Poles of a driven, loaded RC line: from two nodes to the full wire

A uniform metal line has total resistance R and total capacitance C. A source drives it through Rd, and a capacitor CL loads its far end. Inductance and leakage are left out. Set a = Rd/R > 0 and b = CL/C > 0, let signals vary as exp(st), and write s = −λ/(RC).

Step 1. The smallest model

Put R between two nodes and C/2 on each node. CL joins the far node.

Predict: how many poles will two capacitor voltages give?

Two. Set the far voltage to 1. Current balance there gives the near voltage
V₀ = 1 − (1/2 + b)λ.
Adding the drop across Rd gives the source voltage
P(λ) = V₀ + a(V₀ − 1 − λV₀/2) = 1 − Tλ + Qλ²,
T = 1/2 + a + b + ab, Q = a(1 + 2b)/4.

The far voltage divided by the source voltage is 1/P, so the poles are the zeros of P:
λ± = [T ± √(T² − 4Q)]/(2Q).

For a = 0.1 and b = 0.1, λ₋ = 1.504 and λ₊ = 22.16.

Step 2. Find the tangent

Predict: what does P = 0 become if sin²(θ/2) = λ/4?

For the slow pole cos θ = 1 − λ₋/2 is positive, so θ lies between 0 and π/2, and division by cos θ and sin θ is allowed:
tan θ = [1 − 4ab sin²(θ/2)] / [a sin θ + 2b tan(θ/2)].
Its root is θ = 1.320.

Step 3. The full line

Let ξ run from 0 at the driver to 1 at the load. With λ = x², the voltage obeys v″ = −x²v. The load requires v′(1) = bx²v(1). Setting v(1) = 1 gives
v = cos[x(1 − ξ)] − bx sin[x(1 − ξ)].

Predict: what source voltage does this need?

It is v(0) − av′(0), which equals
D = (1 − abx²) cos x − (a + b)x sin x.

The far voltage divided by the source voltage is 1/D, so the poles are the zeros of D. At a zero, multiplying v″ = −λv by v* and integrating by parts gives
λ[∫|v|²dξ + b|v(1)|²] = ∫|v′|²dξ + |v(0)|²/a.
Both the bracket and the right side are positive, so λ is positive and x can be taken positive. If cos x were 0, D = 0 would also need sin x = 0, which is impossible. Hence

tan x = (1 − abx²)/[(a + b)x], s = −x²/(RC).

Step 4. Which root lasts longest?

The function x tan x − (1 − abx²)/(a + b) has slope
(x + sin x cos x)/cos²x + 2abx/(a + b) > 0.
The roots are therefore simple. The smallest, x₁, lies between 0 and π/2. After a source step, the far voltage approaches its final value at late times as exp(−x₁²t/RC).

Step 5. Compare

Replacing sin(θ/2) by θ/2, and both sin θ and 2 tan(θ/2) by θ, turns the model's equation into the line's. Also, D = 1 − Tλ + …, with the same T as P. The λ² coefficient is Q for the model and 1/24 + (a + b)/6 + ab/2 for the line.

Predict: which decays more slowly here, the model or the line?

The line has x₁ = 1.310, so x₁² = 1.717, which is larger than λ₋. The model is slower. Its second pole, λ₊, compares with x₂² = 15.67 for the line.

Step 5 is drawn here as P for the model and D for the line against λ, with a = 0.1 and b = 0.1. The two curves leave λ = 0 with the same value and slope, then separate. P reaches its first zero slightly before D, but its second zero lies well beyond that of D.

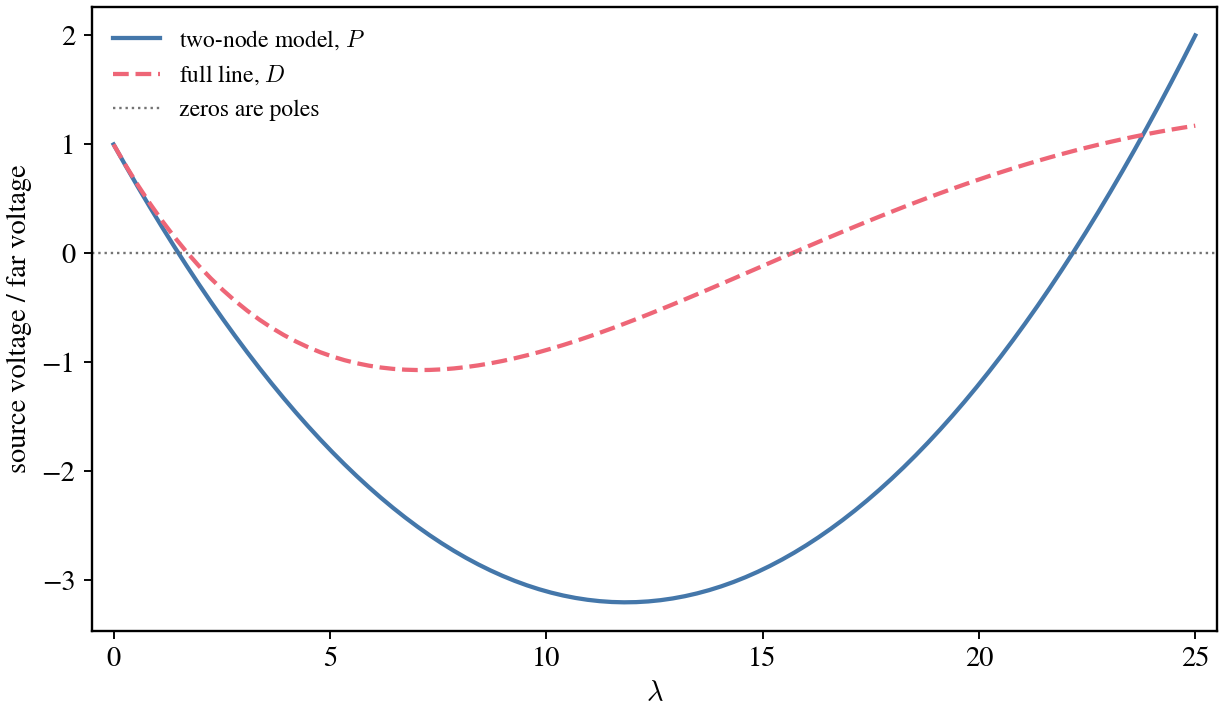

For an assumed RC of 100 ps, the slowest decay times are:
Two-node model: RC/λ₋ = 66.5 ps
Full line: RC/x₁² = 58.3 ps

The two-node model has two poles in closed form; the full line has one root x for each branch of the tangent.